# Correlation length of a dipole-coupled magnetic wire

## Statement

**Premises.** A wire consists of $N+1$ identical bistable magnets at pitch $a$, joined by $N\ge1$ links. Magnet $i$ has the two states $s_i=\pm1$. Coupling is restricted to nearest neighbours, no bias field acts, and the chain is in thermal equilibrium at temperature $T$ with the energy

$$H=-\eta J\sum_{i=1}^{N}s_{i-1}s_i ,\qquad J>0 .$$

The sign $\eta=+1$ favours parallel neighbours and $\eta=-1$ antiparallel ones. A satisfied link has energy $-J$ and a faulty link $+J$. The input $s_0$ is held fixed and the output $s_N$ is free. An error is an output opposite to its ground-state value $\eta^Ns_0$.

**Result.** With $K=J/k_BT$, the input–output correlation $C$ and the error probability $p$ are

$$C=\langle s_0s_N\rangle=\eta^N\tanh^N K,\qquad p=\frac{1-\tanh^N K}{2}. \tag{1}$$

Hence $\lvert C\rvert=e^{-x}$ with $x=N/\ell$, where the correlation length is $\ell$ in links and $\xi$ in distance:

$$\ell=-\frac{1}{\ln\tanh K},\qquad \xi=a\ell . \tag{2}$$

**Limits.**

| Regime | Leading behaviour and correction |
|---|---|
| Weak coupling, $K\ll1$ | $1/\ell=\ln(1/K)+K^2/3+O(K^4)$ |
| Strong coupling, $K\gg1$ | $\ell=\tfrac12e^{2K}-\tfrac16e^{-2K}+O(e^{-6K})$ |
| Short wire, $x\ll1$ | $p=x/2-x^2/4+O(x^3)$ |
| Long wire, $x\gg1$ | $p$ approaches $1/2$ with the deficit $e^{-x}/2$ |

**Crossovers.** Weak coupling passes into strong coupling at $K_\times=\tfrac12\ln(1+\sqrt2)$. A short wire passes into a long one at $N=\ell$, which for large $N$ is the coupling $K_N\simeq\tfrac12\ln2N$.

**Required coupling.** An error no greater than a target $p_*<1/2$ requires $K\ge K_*$, where

$$K_*=\tfrac12\ln\coth\frac{L}{2N}=\tfrac12\ln\frac{N}{p_*}-\frac{p_*}{2}+O(p_*^2),\qquad L=-\ln(1-2p_*). \tag{3}$$

## Proof of the result

Define the link variables $\tau_i=\eta s_{i-1}s_i$. For fixed $s_0$ they correspond one to one to the states of the chain, and $H=-J\sum_i\tau_i$. The Boltzmann weight therefore factorises, and each link is faulty ($\tau_i=-1$) independently with probability

$$q=\frac{e^{-K}}{e^{K}+e^{-K}}=\frac{1}{1+e^{2K}},\qquad \langle\tau_i\rangle=1-2q=\tanh K .$$

Because $s_i^2=1$, the product of all the $\tau_i$ is $\eta^Ns_0s_N$, and by independence its mean is $\tanh^NK$. This gives $C$. The product is $-1$ for an error, that is, for an odd number of faulty links, and $+1$ otherwise. Its mean thus also equals $1-2p$, which completes (1). Writing $\tanh^NK=e^{N\ln\tanh K}$ gives (2).

## Dimensional analysis

Treat each magnet as a point dipole of moment $m=MV$, with magnetisation $M$ and volume $V$. In SI units, two neighbours separated along the unit vector $\mathbf e$ have the energy

$$U=\frac{\mu_0}{4\pi a^3}\left[\mathbf m_1\cdot\mathbf m_2-3(\mathbf m_1\cdot\mathbf e)(\mathbf m_2\cdot\mathbf e)\right].$$

The quantities $\mu_0m^2$ (energy times volume), $a$ and $k_BT$ form one independent dimensionless group, which can be taken as

$$K=\frac{g\,\mu_0M^2V^2}{4\pi a^3k_BT}. \tag{4}$$

A common easy axis perpendicular to the wire gives $g=1$ and $\eta=-1$. An easy axis along the wire gives $g=2$ and $\eta=+1$. Dimensions thus require $\xi/a$ to be a function of $K$, and $p$ a function of $K$ and $N$. Equation (1) reduces the latter pair to the single variable $x$.

Multiplying all lengths by $\lambda$ at fixed $M$, $T$ and $N$ multiplies $V^2$ by $\lambda^6$ and $a^3$ by $\lambda^3$, so $K\to\lambda^3K$.

## Limits in the coupling

**Weak coupling.** From $\tanh K=K[1-K^2/3+O(K^4)]$ follows $\ln\tanh K=\ln K-K^2/3+O(K^4)$, the first row of the table. For $NK^2\ll1$ the correlation is $\lvert C\rvert\simeq K^N(1-NK^2/3)$.

**Strong coupling.** Put $u=e^{-2K}$, the Boltzmann factor of one fault. Then $\tanh K=(1-u)/(1+u)$ and

$$\frac1\ell=2\operatorname{artanh}u=2u\left[1+\frac{u^2}{3}+O(u^4)\right]. \tag{5}$$

Inversion gives $\ell=1/(2u)-u/6+O(u^3)$, the second row. To leading order $\ell$ is half the mean spacing $1/q$ of the faults.

**Crossover.** The small parameters of the two regimes are $\tanh K$ and $u$. Define the crossover by their equality. Then $u^2+2u-1=0$, so $u=\sqrt2-1$ and $K_\times$ = 0.441. At this point $\ell$ = 1.135, while the two-term weak and strong forms give 1.131 and 1.138. Both lie within one percent of (2).

The exact correlation length (2) is compared with the two-term weak and strong forms as a function of $K$; none of the three depends on $N$. The weak form follows the slow, logarithmic growth of $\ell$ below $K_\times$ = 0.441, and the strong form follows the exponential rise above it. Each departs from the exact curve well beyond the crossover, but together they cover the whole range of coupling.

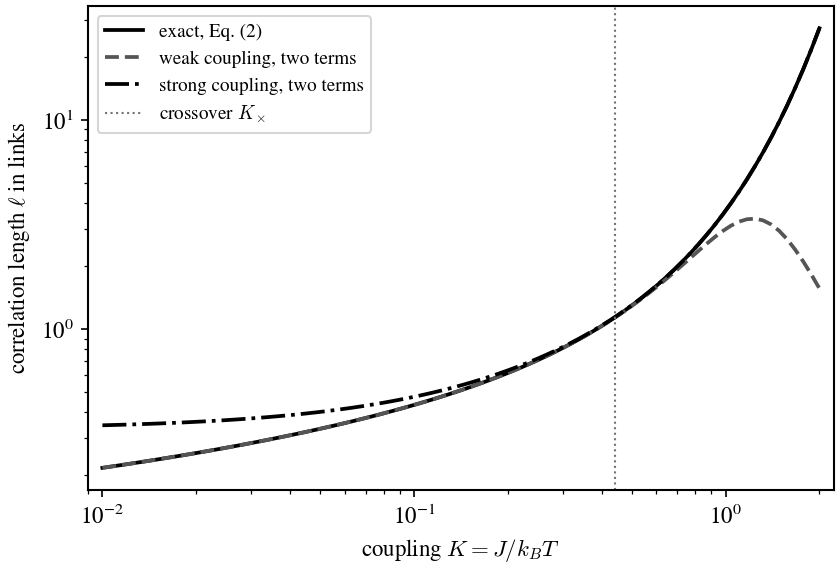

**Sensitivity.** Since $d\ln\tanh K/dK=1/(\sinh K\cosh K)$,

$$S\equiv\frac{d\ln\ell}{d\ln K}=\frac{K\ell}{\sinh K\cosh K}.$$

The leading forms are $S\simeq1/\ln(1/K)$ for weak coupling and $S/K\simeq2$ for strong coupling. By (4), the logarithmic derivatives of $\ell$ with respect to $T$, $a$, $M$ and $\lambda$, each varied separately, are $-S$, $-3S$, $2S$ and $3S$.

## Limits in the length

Equation (1) reads $p=(1-e^{-x})/2$, which gives the long-wire row directly and the short-wire row by expansion. Taylor's theorem with remainder gives, for $x>0$,

$$\frac x2-\frac{x^2}{4}<p<\frac x2 . \tag{6}$$

For $Nu\ll1$, inserting (5) yields $p=Nu-(Nu)^2+O(N^3u^3)$. To leading order the fault probabilities of the links add.

The short-wire line $x/2$ meets the long-wire plateau $1/2$ at $x=1$. This defines the length crossover, where $p=(1-e^{-1})/2$ = 0.316.

To find the coupling that gives a chosen $x$, solve (5) for $u=\tanh(x/2N)$ and expand:

$$K=\tfrac12\ln\coth\frac{x}{2N}=\tfrac12\ln\frac{2N}{x}+\frac16\left(\frac{x}{2N}\right)^2+O\!\left(\frac{x^4}{N^4}\right). \tag{7}$$

Setting $x=1$ gives $K_N=\tfrac12\ln2N+\tfrac16(2N)^{-2}+O(N^{-4})$.

The condition $p\le p_*$ is equivalent to $x\le L$. Setting $x=L=2p_*[1+p_*+O(p_*^2)]$ in (7) proves (3). To leading order, a tenfold longer wire or a tenfold smaller error costs an additional $\tfrac12\ln10$ = 1.15 in $K$. At fixed coupling, the greatest admissible number of links is $\lfloor\ell L\rfloor$.

## Joint limit

The limits of length and coupling do not commute: $N\to\infty$ at fixed $K$ gives $p\to1/2$, whereas $K\to\infty$ at fixed $N$ gives $p\to0$. To connect them, hold $\delta=K-\tfrac12\ln2N$ fixed. Then $u=e^{-2\delta}/2N$, and (5) gives

$$x=e^{-2\delta}\left[1+\frac{e^{-4\delta}}{12N^2}+O(N^{-4})\right],\qquad \lvert C\rvert\to\exp\left(-e^{-2\delta}\right).$$

In this limit $\lvert C\rvert$ rises from $1/10$ to $9/10$ over the interval

$$\Delta K=\tfrac12\ln\frac{\ln10}{\ln(10/9)},$$

which equals 1.54. Lengthening the wire shifts the crossover logarithmically in $K$, while its width tends to this constant.

## A wire of 50 links

Take $N$ = 50 and $K$ = 3. The material of the magnets, cobalt or any other, enters (1) through $K$, so the following values need no material data.

| Quantity | Value |
|---|---|
| Fault probability per link, $q$ | 0.00247 |
| Correlation length in links, $\ell$ | 201.7 |
| Reduced length, $x$ | 0.248 |
| Correlation magnitude, $\lvert C\rvert$ | 0.780 |
| Error probability, $p$ | 0.110 |
| Sensitivity, $S$ | 6.00 |

The coupling is strong: the correction to $\ell\simeq e^{2K}/2$ is a reduction by 4.13 × 10⁻⁴ links. The wire lies on the short side of the length crossover, and (6) brackets its error between 0.109 and 0.124. Although $\ell$ exceeds four wire lengths, the output is wrong with a probability above one tenth.

The length crossover lies at $K_N$ = 2.30. It is reached by shrinking all lengths by the factor $\lambda$ = 0.916, or by heating at fixed $J$ from 300 K to 391 K.

For a distance scale, take a model wire at 300 K with a perpendicular easy axis, an assumed magnetisation of 10⁶ A/m and an assumed magnet volume of 4000 nm³. Equation (4) then requires a pitch of 50.5 nm. This model wire is 2.52 µm long and has $\xi$ = 10.2 µm.

Equation (3) gives the coupling needed for a smaller error, and $\lambda=(K_*/K)^{1/3}$ gives the uniform enlargement that supplies it:

| Target $p_*$ | $K_*$ | Leading term $\tfrac12\ln(N/p_*)$ | $\lambda$ |
|---|---|---|---|
| 0.01 | 4.254 | 4.259 | 1.12 |
| 1 × 10⁻⁴ | 6.561 | 6.561 | 1.30 |
| 1 × 10⁻⁶ | 8.864 | 8.864 | 1.43 |

If the coupling stays at $K$ = 3, an error no greater than 0.01 limits the wire to 4 links.